Dear Clara,

A fluorine–nitrogen line leaks until a detector trips and the supply valve closes. The gas trapped beyond that valve then keeps escaping. Here is the problem, followed by its solution.

PROBLEM

A line carries 20 mol% F₂ in N₂ at p₀ = 3 bar and T = 295 K. The surroundings are at pₐ = 1 bar; both pressures are absolute. The tool valve at the far end is closed throughout. At time zero a small hole opens, and gas leaves at the molar rate ṅ₀ = 0.004 mol/s. The detector responds after t₁ = 8 s, and the supply valve shuts a further t₂ = 2 s later. The volume trapped between the two valves, hole included, is V = 250 cm³.

Treat the mixture as an ideal gas with an assumed heat-capacity ratio γ = 1.4. The supply holds p₀ and T constant until the valve shuts, which it does instantaneously. The trapped gas then vents at constant T until its pressure equals pₐ. The composition stays uniform and unchanged, and no air enters. Gas left in the line at pₐ is not counted as released.

(a) Is the leak choked at first?
(b) How much gas, and how much F₂, escapes in all?
(c) How much gas escapes after detection?
(d) What does halving the shutdown time achieve?

SOLUTION

(a) Model the hole as a converging nozzle with steady, isentropic flow. Let r be the throat pressure divided by the line pressure p. At fixed T, the molar flow is proportional to

p √[r^(2/γ) − r^((γ+1)/γ)].

Setting the derivative of the bracket with respect to r to zero gives the ratio of greatest flow:

r* = [2/(γ+1)]^(γ/(γ−1)) = 0.528.

The flow is choked when pₐ/p ≤ r*. Here pₐ/p₀ = 0.333, which is below r*, so the leak starts choked. The throat ratio then stays at r*, and the flow is proportional to p.

(b) Count time from the opening of the hole, so that isolation comes at

tₛ = t₁ + t₂ = 10 s.

Until then p₀ and T are constant, and so is the rate. The amount released before isolation is

N₁ = ṅ₀tₛ = (0.004 mol/s)(10 s) = 0.0400 mol.

At isolation the trapped volume holds p₀V/(RT). When venting ends it holds pₐV/(RT). Nothing enters in between, so the difference has escaped:

N₂ = (p₀ − pₐ)V/(RT).

With pressure in Pa and volume in m³, the numerator is in J, because 1 Pa·m³ = 1 J:

N₂ = (2.00 × 10⁵ Pa)(2.50 × 10⁻⁴ m³) / [(8.314 J/(mol K))(295 K)]
= 0.0204 mol.

The total is therefore

N = ṅ₀tₛ + (p₀ − pₐ)V/(RT) = 0.0604 mol.

The F₂ part is the mole fraction times N, which is 0.0121 mol.

The course of the venting confirms N₂. Let t′ be the time since isolation. While the flow is choked, the mole balance reads

(V/RT) dp/dt′ = −ṅ₀p/p₀.

Its solution is p = p₀ exp(−t′/τ), with

τ = p₀V/(RTṅ₀) = 7.64 s.

Choking ends at p* = pₐ/r* = 1.89 bar, after τ ln(p₀/p*) = 3.52 s. Integrating the rate ṅ₀ exp(−t′/τ) over this stage gives

ṅ₀τ(1 − p*/p₀) = (p₀ − p*)V/(RT) = 0.0113 mol.

The unchoked stage releases the remaining (p* − pₐ)V/(RT) = 0.00910 mol. The two add up to N₂, and p* cancels. The change of flow regime affects how long the venting takes, but not how much gas it releases.

(c) After detection the full rate lasts for t₂, and the trapped gas follows:

N_after = ṅ₀t₂ + N₂ = 0.00800 mol + 0.0204 mol = 0.0284 mol.

(d) With isolation at tₛ/2 = 5 s, N₁ is halved and N₂ is unchanged:

N = 0.0200 mol + 0.0204 mol = 0.0404 mol.

Halving the shutdown time thus cuts the total release by 33.1 %, not by half. Each second saved avoids ṅ₀ × 1 s = 0.00400 mol. As tₛ tends to zero, the release tends to N₂, because the line is already full when the hole opens.

At fixed p₀, pₐ and T, the second term falls in proportion to V. Placing the supply valve so that it traps half the volume would reduce N₂ to 0.0102 mol. Shutdown speed governs the first term, and valve position the second.

Part (d), the halving of the shutdown time, is drawn here as the release against tₛ, for V = 250 cm³ and for half that volume, with ṅ₀ = 0.004 mol/s, p₀ = 3 bar, pₐ = 1 bar and T = 295 K held fixed. Only the amount released before isolation, N₁, falls to zero with tₛ; each total ends at its own N₂. Halving the trapped volume lowers the whole line and leaves its slope ṅ₀ unchanged.

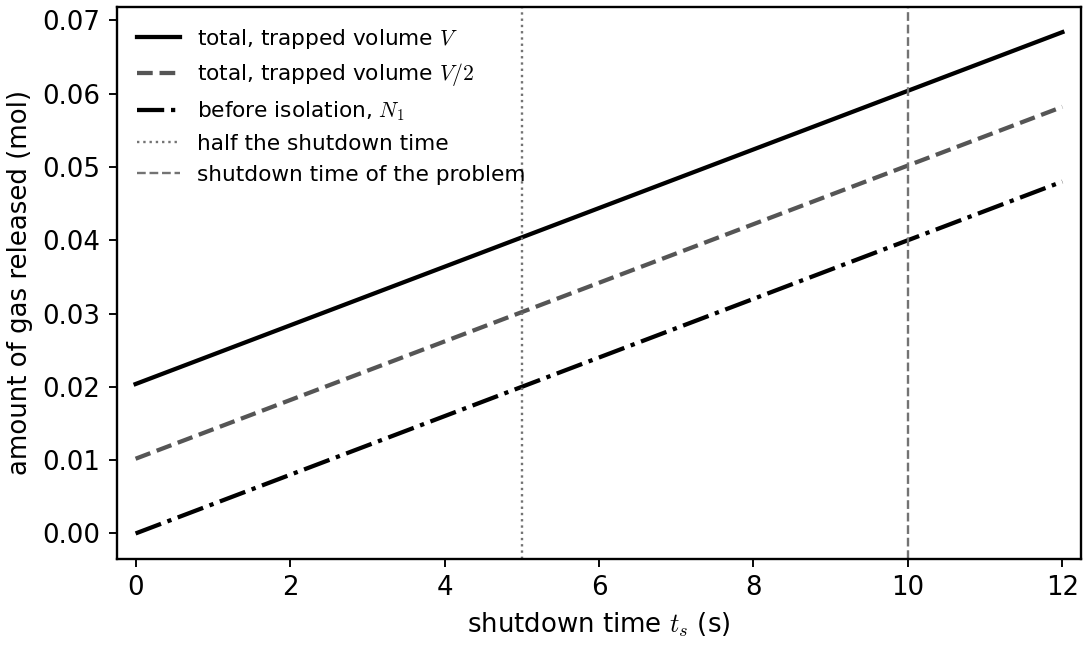

Yours,
Jonas